# Constant surface concentration in a glass–silicon diffusion couple

## Setup and claim

I put phosphosilicate glass in $x<0$ and silicon in $x>0$, with the interface fixed at $x=0$. The phosphorus concentrations per unit volume are $c_g(x,t)$ and $c_s(x,t)$. My premises are:

- Transport is one-dimensional, with constant diffusivities $D_g$ and $D_s$:
$$\partial_t c_g=D_g\,\partial_x^2c_g,\qquad \partial_t c_s=D_s\,\partial_x^2c_s .$$
- At $t=0$ the glass holds the uniform concentration $C_0$ and the silicon holds no phosphorus. Both sides are half-spaces.
- For $t>0$ the interface is in local equilibrium, $c_s(0,t)=k\,c_g(0,t)$, with constant $k=C_{\rm silicon}/C_{\rm glass}$.
- The interface stores no phosphorus, so the flux toward positive $x$ is continuous:
$$J(t)=-D_g\,\partial_xc_g(0,t)=-D_s\,\partial_xc_s(0,t).$$

With $r=\sqrt{D_s/D_g}$, I want to show that for all $t>0$
$$\boxed{\,c_s(0,t)=C_s=\frac{kC_0}{1+kr},\qquad Q(t)=\int_0^\infty c_s\,dx=\frac{2}{\sqrt\pi}\,C_s\sqrt{D_st}\,}$$
where $Q$ is the dose, the phosphorus per unit area that has entered the silicon.

## Route 1: similarity profiles

**Reducing the equations.** I try profiles that depend on position and time through one variable on each side, $\eta=|x|/(2\sqrt{Dt})$, with the diffusivity of that side. For $c=f(\eta)$,
$$\partial_tc=-\frac{\eta}{2t}f',\qquad D\,\partial_x^2c=\frac{1}{4t}f'' ,$$
so the diffusion equation becomes $f''=-2\eta f'$. One integration gives $f'\propto e^{-\eta^2}$, and a second gives a constant plus a multiple of $\operatorname{erfc}\eta$.

As $t\to0$ at fixed $x\neq0$, $\eta\to\infty$ and $\operatorname{erfc}\eta\to0$. The initial concentrations therefore fix the additive constants:
$$c_g=C_0-A\operatorname{erfc}\!\left(\frac{-x}{2\sqrt{D_gt}}\right),\qquad c_s=B\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_st}}\right).$$

**Matching at the interface.** Since $d\operatorname{erfc}\eta/d\eta=-2/\sqrt\pi$ at $\eta=0$, the two interface fluxes are
$$J=A\sqrt{\frac{D_g}{\pi t}}\quad\text{(glass)},\qquad J=B\sqrt{\frac{D_s}{\pi t}}\quad\text{(silicon)}.$$
Both carry the same factor $t^{-1/2}$, so constant amplitudes can match them at every time: $A=rB$. Equilibrium requires $B=k(C_0-A)$. Inserting $A$,
$$B=kC_0-krB\quad\Longrightarrow\quad B=\frac{kC_0}{1+kr}=C_s .$$

**Dose.** Exchanging the order of integration,
$$\int_0^\infty\operatorname{erfc}u\,du=\frac{2}{\sqrt\pi}\int_0^\infty s\,e^{-s^2}ds=\frac1{\sqrt\pi}.$$
With $x=2\sqrt{D_st}\,u$ this gives $Q=2\sqrt{D_st}\,C_s/\sqrt\pi$, as claimed.

**Closing the gap left by the trial form.** I still have to show that no other solution competes. Let $w_g,w_s$ be the difference of two solutions. I take the class in which this difference is square-integrable, tends to zero in that norm as $t\to0$, and has no boundary terms at infinity. Define
$$E=\frac k2\int_{-\infty}^0w_g^2\,dx+\frac12\int_0^\infty w_s^2\,dx .$$
Integrating by parts,
$$\frac{dE}{dt}=-kD_g\int_{-\infty}^0(\partial_xw_g)^2dx-D_s\int_0^\infty(\partial_xw_s)^2dx+\big[k\,w_g-w_s\big]_{x=0}\,D_g\,\partial_xw_g(0,t).$$
Flux continuity let me take out the common factor $D_g\partial_xw_g=D_s\partial_xw_s$. The bracket vanishes by the equilibrium condition. Hence $E$ cannot grow; it starts from zero and is nonnegative, so it stays zero. The similarity solution is the solution in this class.

## Route 2: an integral equation for the interface flux

Here I assume no profile and no constant surface value. The unknown is the flux $J(t)$, taken to be integrable over each finite time interval from $t=0$.

**Response of each side.** Release a unit amount per area at time $\tau$ at the sealed face of a half-space. At a distance $y$ from the face and a later time $t$ the concentration is
$$g(y,t-\tau)=\frac{1}{\sqrt{\pi D(t-\tau)}}\exp\!\left[-\frac{y^2}{4D(t-\tau)}\right].$$
This satisfies the diffusion equation, has zero slope at $y=0$, and integrates to one over $y>0$. At the face it equals $1/\sqrt{\pi D(t-\tau)}$.

The equations are linear, so I add the amounts $J(\tau)\,d\tau$. The silicon gains them and the glass loses them. With
$$M(t)=\frac1{\sqrt\pi}\int_0^t\frac{J(\tau)}{\sqrt{t-\tau}}\,d\tau ,$$
the two interface concentrations are
$$c_s(0,t)=\frac{M(t)}{\sqrt{D_s}},\qquad c_g(0,t)=C_0-\frac{M(t)}{\sqrt{D_g}} .$$

**The surface value.** The same functional $M$ appears on both sides. Equilibrium therefore gives an algebraic equation for it:
$$\frac{M}{\sqrt{D_s}}=kC_0-\frac{kM}{\sqrt{D_g}}\quad\Longrightarrow\quad M=\frac{kC_0}{1/\sqrt{D_s}+k/\sqrt{D_g}} .$$
The right-hand side contains no time. Thus $M$ is constant, and
$$c_s(0,t)=\frac{M}{\sqrt{D_s}}=\frac{kC_0}{1+k\sqrt{D_s/D_g}}=C_s .$$
The constancy has come out before I know the flux.

**The dose without a profile.** I multiply the definition of $M$ by $\sqrt\pi/\sqrt{T-t}$ and integrate over $t$ from $0$ to $T$. On the left, constant $M$ gives $2M\sqrt{\pi T}$. On the right I exchange the integrations:
$$\int_0^TJ(\tau)\left[\int_\tau^T\frac{dt}{\sqrt{(T-t)(t-\tau)}}\right]d\tau=\pi\int_0^TJ(\tau)\,d\tau=\pi\,Q(T).$$
The inner integral equals $\pi$ for every $\tau<T$: the substitution $t=\tau+(T-\tau)u$ turns it into $\int_0^1du/\sqrt{u(1-u)}=\pi$. Therefore
$$Q(T)=\frac{2M\sqrt T}{\sqrt\pi}=\frac2{\sqrt\pi}\,C_s\sqrt{D_sT}.$$
Differentiating gives $J=C_s\sqrt{D_s/(\pi t)}$, which agrees with the flux of Route 1.

## Reading the formula

Written as $C_s=C_0/(1/k+r)$, the result has two limits. For $r\to0$ at fixed $k$, the surface tends to $kC_0$, the value in equilibrium with undepleted glass. For $k\to\infty$ at fixed $r$, it tends to $C_0\sqrt{D_g/D_s}$, which is set by supply through the glass.

The logarithmic sensitivities follow by differentiation:
$$\frac{\partial\ln C_s}{\partial\ln k}=\frac1{1+kr},\qquad \frac{\partial\ln C_s}{\partial\ln D_g}=\frac{kr}{2(1+kr)} .$$
The surface responds more strongly to $D_g$ than to $k$ when $kr>2$.

## How thick is thick?

Let the film have a finite thickness $L$ and a sealed outer face. In the half-space solution, the glass beyond distance $L$ from the interface has lost
$$\int_L^\infty A\operatorname{erfc}\!\left(\frac{y}{2\sqrt{D_gt}}\right)dy .$$
Using $A\sqrt{D_g}=C_s\sqrt{D_s}$, I divide by $Q$ and obtain the share of the dose drawn from beyond $L$:
$$\phi=\sqrt\pi\int_{\eta_L}^\infty\operatorname{erfc}u\,du=e^{-\eta_L^2}-\sqrt\pi\,\eta_L\operatorname{erfc}\eta_L,\qquad \eta_L=\frac{L}{2\sqrt{D_gt}} .$$

This share bounds the dose error. The finite-film solution minus the half-space solution starts from zero and is driven by removal at the outer face, of total amount $\phi Q$. The variable equal to $c_g$ in the glass and $c_s/k$ in the silicon is continuous at the interface, so the maximum principle applies to it: removal cannot make the difference positive anywhere. The silicon's part of the deficit therefore lies between zero and $\phi Q$. The half-space formula overstates the dose by at most $\phi Q$.

## A model couple at 1000 °C

I take a lightly doped glass with $C_0=$ 2 × 10¹⁹ cm$^{-3}$, a film thickness $L=$ 60 nm and a time of 1800 s. For the model I assume $k=$ 10, $D_s=$ 10⁻¹⁴ cm²/s and $D_g=$ 10⁻¹⁵ cm²/s at this temperature. The results below belong to this model.

| Quantity | Value |
|---|---|
| $kr$ | 31.6 |
| Silicon surface concentration $C_s$ | 6.13 × 10¹⁸ cm$^{-3}$ |
| Glass concentration at the interface $C_s/k$ | 6.13 × 10¹⁷ cm$^{-3}$ |
| Diffusion length $\sqrt{D_st}$ in silicon | 42.4 nm |
| Dose $Q$ | 2.93 × 10¹³ cm$^{-2}$ |
| Sensitivity of $C_s$ to $k$ | 0.0307 |
| Sensitivity of $C_s$ to $D_g$ | 0.485 |
| Bound $\phi$ on the relative dose error from finite thickness | 5.34 × 10⁻⁴ |

Since $kr>2$ here, the surface value responds more strongly to the glass diffusivity than to the equilibrium ratio. The bound $\phi$ is below one part in a thousand, so the half-space formula gives the dose of this model film to within that fraction.

The plot below shows the half-space profile $c_s(x,t)$ in the silicon at three times up to 1800 s, with $C_0$, $k$, $D_s$ and $D_g$ held at the model values. All three curves start from the same surface concentration $C_s$, while the phosphorus reaches deeper with time. The area under each curve is the dose $Q(t)$, which grows although the surface value stays fixed.

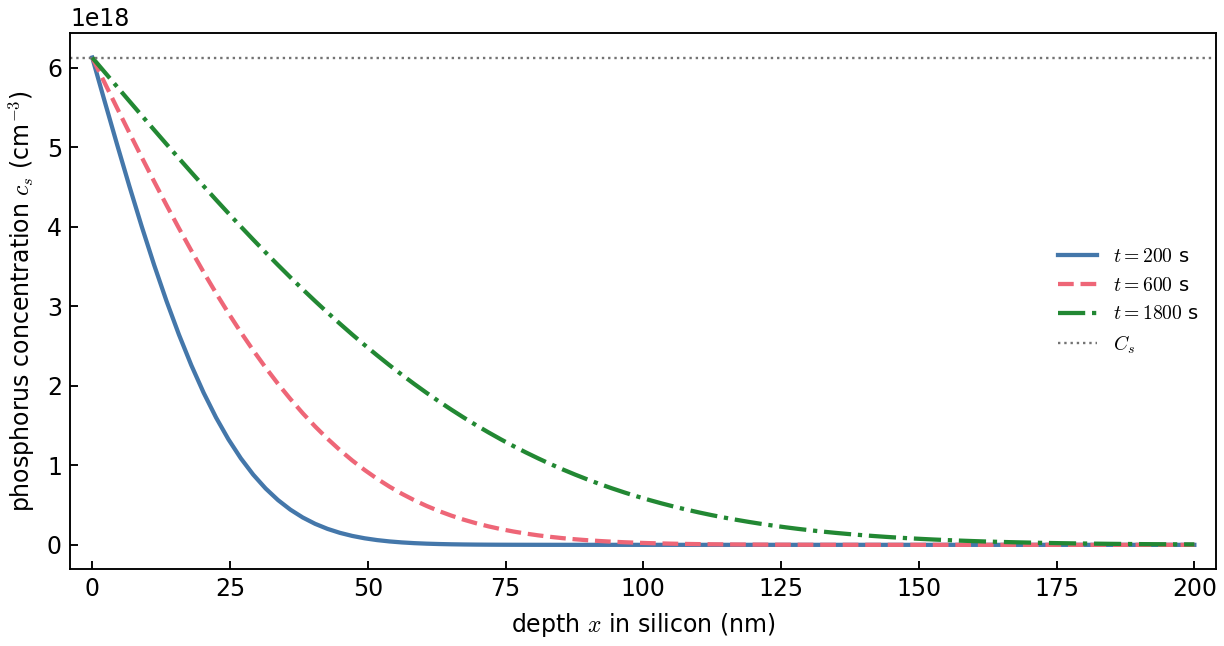

## What each route assumes

**Shared premises.** Both routes use constant $D_g$, $D_s$ and $k$, a fixed interface without storage, local equilibrium from the start, uniform initial glass, phosphorus-free silicon and half-spaces on both sides.

**Route 1** adds a trial form in $|x|/\sqrt t$. The matching shows that this form satisfies every condition, and the energy argument shows that it is the solution within the stated square-integrable class. The route delivers the full profiles, and the dose follows by integration over depth.

**Route 2** adds linear superposition and an integrable interface flux. It needs neither the trial form nor the energy argument. The constant surface value follows because both half-spaces respond through the same time kernel, and the dose follows by integration over time.

**The role of equilibrium.** Route 2 also shows what happens if I replace local equilibrium by a finite transfer rate, $J=H\,[k\,c_g(0,t)-c_s(0,t)]$ with constant $H>0$. The interface equation becomes
$$M(t)\left(\frac1{\sqrt{D_s}}+\frac{k}{\sqrt{D_g}}\right)=kC_0-\frac{J(t)}H .$$
A constant surface concentration would mean constant $M$, and this equation would then make $J$ constant. But constant $M$ requires $J=M/\sqrt{\pi t}$, which is constant in time if and only if $M=0$. Then $J=0$, and the equation reduces to $kC_0=0$, a contradiction for doped glass. With a finite transfer rate the surface concentration must therefore vary in time.